# Fermion spectrum and correlation length of the rectangular Ising model

## Model and statement

Spins $s_{m,j}=\pm1$ occupy $M\ge3$ rows of $N\ge4$ sites, with $N$ even and both directions periodic. In zero field,

$$H=-\sum_{m,j}\left(J_1s_{m,j}s_{m+1,j}+J_2s_{m,j}s_{m,j+1}\right),\qquad K_i=\frac{J_i}{k_BT}>0 .$$

Define dual couplings by $\tanh K_i^*=e^{-2K_i}$. Write $C_i=\cosh2K_i$, $S_i=\sinh2K_i$, and likewise with stars. Then $S_1^*=1/S_1$ and $C_1^*=C_1/S_1$.

Transfer from row to row, along axis 1. Let the Pauli matrix $\sigma_j^z$ measure the spin in column $j$. One $J_1$ bond contributes $e^{K_1}+e^{-K_1}\sigma^x=(2S_1)^{1/2}e^{K_1^*\sigma^x}$. Hence $Z=\mathrm{Tr}\,V^M$ with

$$V=(2S_1)^{N/2}V_2^{1/2}V_1V_2^{1/2},\qquad V_1=e^{K_1^*\sum_j\sigma_j^x},\qquad V_2=e^{K_2\sum_j\sigma_j^z\sigma_{j+1}^z}.\tag{1}$$

$V$ is symmetric, positive definite, and commutes with the spin flip $P=\prod_j\sigma_j^x$.

**Schultz–Mattis–Lieb spectrum.** In each sector of $P$, with occupations $n_q=0,1$,

$$V=(2S_1)^{N/2}\exp\Big[-\sum_q\gamma_q\big(n_q-\tfrac12\big)\Big],\tag{2}$$

$$\cosh\gamma_q=\cosh2K_1^*\cosh2K_2-\sinh2K_1^*\sinh2K_2\cos q.\tag{3}$$

| Sector | Wave numbers, $-\pi<q\le\pi$ | $\sum_qn_q$ |
|---|---|---|
| $P=+1$ | $Q_+$: $e^{iqN}=-1$ | even |
| $P=-1$ | $Q_-$: $e^{iqN}=+1$ | odd |

Sign convention: $\gamma_q>0$ for $q\ne0$, while $\gamma_0=2(K_1^*-K_2)$ keeps its sign. An equivalent form of (3) is

$$\cosh\gamma_q=\cosh\gamma_0+2S_1^*S_2\sin^2(q/2).\tag{4}$$

## Route A: Jordan–Wigner and Bogoliubov transformations

**A1. Fermions.** Set

$$\sigma_j^x=1-2c_j^\dagger c_j,\qquad\sigma_j^z=\Big(\prod_{l<j}\sigma_l^x\Big)(c_j^\dagger+c_j).$$

Then $P$ is the parity of the fermion number. Between neighbours the strings cancel:

$$\sigma_j^z\sigma_{j+1}^z=(c_j^\dagger-c_j)(c_{j+1}^\dagger+c_{j+1}),\qquad\sigma_N^z\sigma_1^z=-P(c_N^\dagger-c_N)(c_1^\dagger+c_1).$$

The closing bond takes the bulk form if $c_{N+1}=-c_1$ for $P=+1$ and $c_{N+1}=c_1$ for $P=-1$. This selects $Q_+$ and $Q_-$.

**A2. Fourier modes.** Put $c_j=e^{i\pi/4}N^{-1/2}\sum_qe^{iqj}c_q$. Using $\sum_q\cos q=0$,

$$\sum_j\sigma_j^x=\sum_q(1-2c_q^\dagger c_q),$$

$$\sum_j\sigma_j^z\sigma_{j+1}^z=\sum_q\cos q\,(2c_q^\dagger c_q-1)+2\sum_{0<q<\pi}\sin q\,(c_q^\dagger c_{-q}^\dagger+c_{-q}c_q).$$

Bilinears of different pairs $(q,-q)$ commute, so $V$ factorises over pairs.

**A3. One pair.** For $0<q<\pi$ define

$$\tau^z=1-c_q^\dagger c_q-c_{-q}^\dagger c_{-q},\qquad\tau^x=c_q^\dagger c_{-q}^\dagger+c_{-q}c_q.$$

Both annihilate the singly occupied states. On the empty and doubly occupied states they act as Pauli matrices. The pair's factor in $V$ is

$$W_q=e^{K_2u}e^{2K_1^*\tau^z}e^{K_2u},\qquad u=-\tau^z\cos q+\tau^x\sin q.$$

Introduce $v=\tau^z\sin q+\tau^x\cos q$, which anticommutes with $u$, so that $e^{K_2u}ve^{K_2u}=v$. Since $\tau^z=-u\cos q+v\sin q$, the two-state block is

$$W_q=(C_1^*C_2-S_1^*S_2\cos q)+(C_1^*S_2-S_1^*C_2\cos q)\,u+S_1^*\sin q\;v.$$

It is real, symmetric and positive, with unit determinant. Its eigenvalues are therefore $e^{\pm\gamma_q}$, and half its trace gives (3). The direction of its traceless part defines an angle $\theta_q$:

$$W_q=\exp\left[\gamma_q(\tau^z\cos\theta_q+\tau^x\sin\theta_q)\right].$$

This also holds on the singly occupied states, where both sides equal 1.

**A4. Bogoliubov rotation.** The operators

$$\eta_q=c_q\cos\tfrac{\theta_q}{2}-c_{-q}^\dagger\sin\tfrac{\theta_q}{2},\qquad\eta_{-q}=c_{-q}\cos\tfrac{\theta_q}{2}+c_q^\dagger\sin\tfrac{\theta_q}{2}$$

obey canonical anticommutation relations. With $n_q=\eta_q^\dagger\eta_q$,

$$\tau^z\cos\theta_q+\tau^x\sin\theta_q=1-n_q-n_{-q},$$

so $W_q=\exp[-\gamma_q(n_q+n_{-q}-1)]$. The $\eta$ vacuum mixes the empty and doubly occupied states, so fermion parity is unchanged.

**A5. Unpaired modes.** $Q_-$ contains $q=0$ and $q=\pi$. By A2 these are already diagonal, with $n_q=c_q^\dagger c_q$ and factor $\exp[-2(K_1^*-K_2\cos q)(n_q-\tfrac12)]$. Thus $\gamma_\pi=2(K_1^*+K_2)$, and $\gamma_0=2(K_1^*-K_2)$ with its sign. Multiplying all factors gives (2).

## Route B: counting closed graphs

**B1. Expansion.** Write each bond factor as $e^{K_iss'}=\cosh K_i\,(1+x_iss')$, with $x_i=\tanh K_i$. The spin sum retains the subgraphs with even degree at every site. One with $l_i$ bonds along axis $i$ has weight $x_1^{l_1}x_2^{l_2}$.

Let seam 1 be the bonds joining row $M$ to row 1, and seam 2 those joining column $N$ to column 1. Let $g_{ab}$ be the total weight of even subgraphs with $a$ bonds on seam 1 and $b$ on seam 2, modulo 2. Then

$$Z=A\,(g_{00}+g_{10}+g_{01}+g_{11}),\qquad A=(2\cosh K_1\cosh K_2)^{MN}.$$

**B2. Kac–Ward theorem.** Index a matrix $\Lambda$ by directed bonds. The entry from a bond along axis $i$ to a successor is $x_i$ times $e^{i\phi/2}$, where $\phi$ is the turning angle; reversals get zero. Bonds on seams 1 and 2 carry extra factors $-\epsilon$ and $-\delta$, with $\epsilon,\delta=\pm1$. For a graph drawn without crossings on a flat torus, the theorem states

$$\det(1-\Lambda)=R_{\epsilon\delta}^2,\qquad R_{\epsilon\delta}=g_{00}+\epsilon g_{10}+\delta g_{01}-\epsilon\delta g_{11}.$$

Combining the four sign choices,

$$Z=\tfrac12A\,(R_{++}+R_{-+}+R_{+-}-R_{--}).\tag{5}$$

**B3. Determinant.** Plane waves with $e^{ipM}=-\epsilon$ and $q\in Q_\delta$ reduce $\Lambda$ to blocks in the four bond directions. With $\omega=e^{i\pi/4}$,

$$\Lambda_{pq}=\mathrm{diag}\big(x_1e^{ip},x_2e^{iq},x_1e^{-ip},x_2e^{-iq}\big)\begin{pmatrix}1&\omega&0&\bar\omega\\ \bar\omega&1&\omega&0\\0&\bar\omega&1&\omega\\ \omega&0&\bar\omega&1\end{pmatrix},$$

$$\det(1-\Lambda_{pq})=(1+x_1^2)(1+x_2^2)-2x_1(1-x_2^2)\cos p-2x_2(1-x_1^2)\cos q.$$

Multiplication by $(2\cosh K_1\cosh K_2)^2$ turns this into

$$4(C_1C_2-S_1\cos p-S_2\cos q)=4S_1(\cosh\gamma_q-\cos p).$$

Here $\gamma_q$ is defined by $\cosh\gamma_q=(C_1C_2-S_2\cos q)/S_1$, which is (3).

**B4. Product over $p$.** Use $2(\cosh\gamma-\cos p)=e^\gamma(1-e^{-\gamma+ip})(1-e^{-\gamma-ip})$ and $\prod_p(1-ze^{\pm ip})=1+\epsilon z^M$:

$$\prod_p2(\cosh\gamma-\cos p)=\big(e^{M\gamma/2}+\epsilon e^{-M\gamma/2}\big)^2.$$

Taking the square root of the full determinant,

$$A\,R_{\epsilon\delta}=(2S_1)^{MN/2}\prod_{q\in Q_\delta}\big(e^{M\gamma_q/2}+\epsilon e^{-M\gamma_q/2}\big).\tag{6}$$

The sign follows from analyticity. $R_{\epsilon\delta}$ is a polynomial in $x_1,x_2$ that tends to 1 at high temperature. By (4), each $\gamma_q$ with $q\ne0$ is positive and analytic in the couplings. With the signed $\gamma_0$, the right side of (6) is analytic too, and positive at high temperature. Both sides therefore agree at every temperature.

**B5. Reading off the spectrum.** Expand the product in (6):

$$\sum_{\{n_q\}}\epsilon^{\sum_qn_q}\exp\Big[-M\sum_q\gamma_q\big(n_q-\tfrac12\big)\Big].$$

In (5), $\tfrac12(R_{++}+R_{-+})$ keeps even occupations on $Q_+$, and $\tfrac12(R_{+-}-R_{--})$ keeps odd occupations on $Q_-$. So $Z$ is a sum of $2^N$ terms $\lambda^M$, with the $\lambda$ given by (2). Sequences $\lambda^M$ with distinct positive $\lambda$ are linearly independent. As $Z=\mathrm{Tr}\,V^M$ for every $M\ge3$, these $\lambda$ are the eigenvalues of $V$, with their multiplicities.

Reversing $J_1$ on seam 1 turns $Z$ into $\mathrm{Tr}\,PV^M$ and $\epsilon$ into $-\epsilon$. The $Q_+$ terms keep their sign and the $Q_-$ terms change it. This assigns them to $P=+1$ and $P=-1$.

## Gap and correlation length

By (4), $|\gamma_q|$ is smallest at $q=0$. The gap closes at $K_1^*=K_2$, that is, at the temperature $T_c$ where

$$\sinh2K_1\,\sinh2K_2=1.\tag{7}$$

$K_1^*$ rises with $T$ and $K_2$ falls, so $\gamma_0$ has the sign of $T-T_c$.

$V$ has positive entries. By the Perron–Frobenius theorem its leading eigenvector $|\Omega\rangle$ has $P=+1$, so it is the empty state of $Q_+$. Define levels $\Delta_a=\ln(\lambda_{\max}/\lambda_a)$. Define $1/\xi_1$ as the lowest level that stays nonzero as $N\to\infty$; the length $\xi_1$ is in lattice spacings along axis 1.

The zero-point sums of the sectors are $E_\pm=\tfrac12\sum_{q\in Q_\pm}|\gamma_q|$. For $T\ne T_c$, $|\gamma_q|$ is periodic and analytic in $q$, so its Fourier coefficients $f_l$ decay exponentially. Hence

$$E_+-E_-=-N\sum_{l\ \mathrm{odd}}f_{lN}\to0 .$$

- **$P=+1$, either side of $T_c$.** The first excitation has two fermions and costs $2\gamma_{\pi/N}\to2|\gamma_0|$.
- **$P=-1$, $T>T_c$.** The lowest state has one fermion at $q=0$, and $\Delta\to\gamma_0$.
- **$P=-1$, $T<T_c$.** Replace $n_0$ by $1-n_0$. This turns $\gamma_0$ into $|\gamma_0|$ and the odd constraint into an even one. The new empty state has $\Delta=E_+-E_-\to0$ and becomes degenerate with $|\Omega\rangle$. The next needs two fermions and costs a further $|\gamma_0|+\gamma_{2\pi/N}\to2|\gamma_0|$.

Therefore

$$\frac1{\xi_1}=\begin{cases}2(K_1^*-K_2),&T>T_c,\\4(K_2-K_1^*),&T<T_c.\end{cases}\tag{8}$$

Exchanging the indices 1 and 2 gives $\xi_2$.

For $M\to\infty$ the spin correlation along axis 1 is

$$G(m)=\langle s_{0,j}s_{m,j}\rangle=\sum_a|\langle a|\sigma_j^z|\Omega\rangle|^2e^{-m\Delta_a}.$$

Since $\sigma_j^z$ anticommutes with $P$, the sum runs over $P=-1$. Its weights add to 1. Below $T_c$ the degenerate state supplies the constant $G(\infty)$. For $N\to\infty$, on either side of $T_c$, it follows that $0\le G(m)-G(\infty)\le e^{-m/\xi_1}$.

## A model monolayer

As a model of a magnetic monolayer such as Fe on W(110), take a rectangular net of Ising spins with assumed couplings $J_1$ = 12 meV and $J_2$ = 6 meV. The numbers below belong to the model, not to the material. Equation (7) gives $T_c$ = 228.5 K, and (8) gives, in lattice spacings of the respective axis:

| $T$ (K) | $\xi_1$ | $\xi_2$ |
|---|---|---|
| 200 | 2.65 | 1.68 |
| 220 | 9.38 | 6.04 |
| 240 | 14.6 | 9.56 |
| 260 | 5.60 | 3.71 |

Put $t=(T-T_c)/T_c$. Since $dK_1^*/dK_1=-1/S_1$, to first order $\gamma_0=2(K_1/S_1+K_2)\,t$, with the coefficient taken at $T_c$. So $\xi_1\simeq\xi_+/t$ above and $\xi_1\simeq\xi_+/(2|t|)$ below: the exponent is $\nu=1$ and the amplitude ratio is 2. Here $\xi_+$ = 0.715. By (7), the ratio $\xi_1/\xi_2$ tends to $S_1$ at $T_c$, here 1.54.

How does the gap close as $T$ passes through $T_c$? The figure shows $1/\xi_1$ and $1/\xi_2$ from (8) for $J_1$ = 12 meV and $J_2$ = 6 meV, together with the first-order form of $1/\xi_1$. Both vanish linearly at $T_c$ = 228.5 K, twice as steeply from below, where the gap costs two fermions, as from above, where it costs one; on either side the correlation length in lattice spacings is greater along the more strongly coupled axis 1.

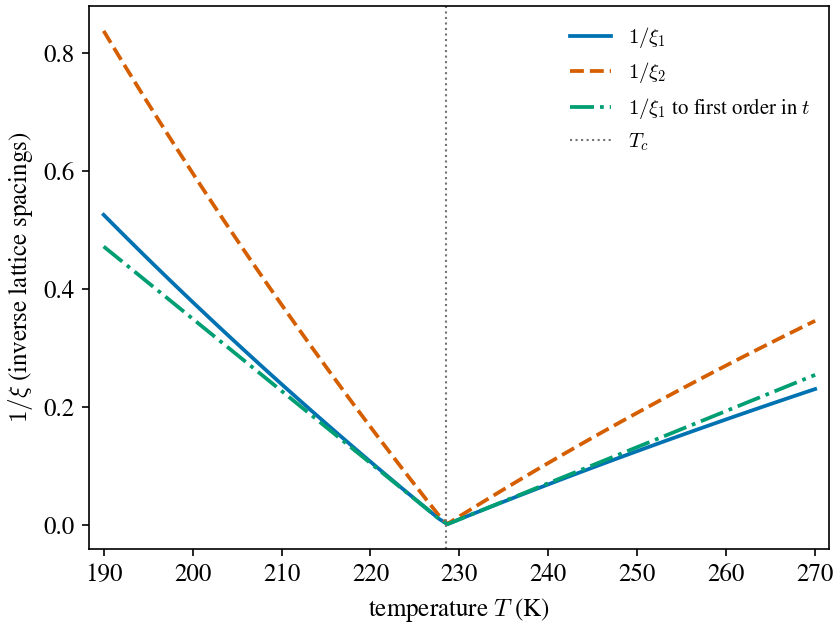

## What each route assumes

**Both.** The couplings are uniform, ferromagnetic and between nearest neighbours. The field is zero, the lattice periodic and $N$ even. Equation (8) takes $N\to\infty$ at fixed $T\ne T_c$ and refers to a lattice axis. It gives the length set by the spectral gap, which bounds the decay of $G$. Equating it with the decay length of $G$ adds the premise that the weights extend down to the edge $\Delta=1/\xi_1$ in that limit.

**Route A.** Both exponents in (1) must be quadratic in fermions within a sector of $P$. This uses the cancellation of strings between neighbours, and zero field, since $\sum_j\sigma_j^z$ is odd in fermions and mixes the sectors. Translation invariance along a row reduces the problem to pairs. The route works at the level of one transfer step and yields the eigenvectors as well as the eigenvalues.

**Route B.** It takes the Kac–Ward theorem as given, which requires bonds that do not cross. Zero field restricts the expansion to even subgraphs. Translation invariance along both axes factorises the determinant, and analyticity fixes its square root. Recovering the spectrum uses $Z$ for all $M\ge3$ and the positivity of $V$. The $n_q$ arise as summation labels, and the route yields eigenvalues and parities without constructing eigenvectors.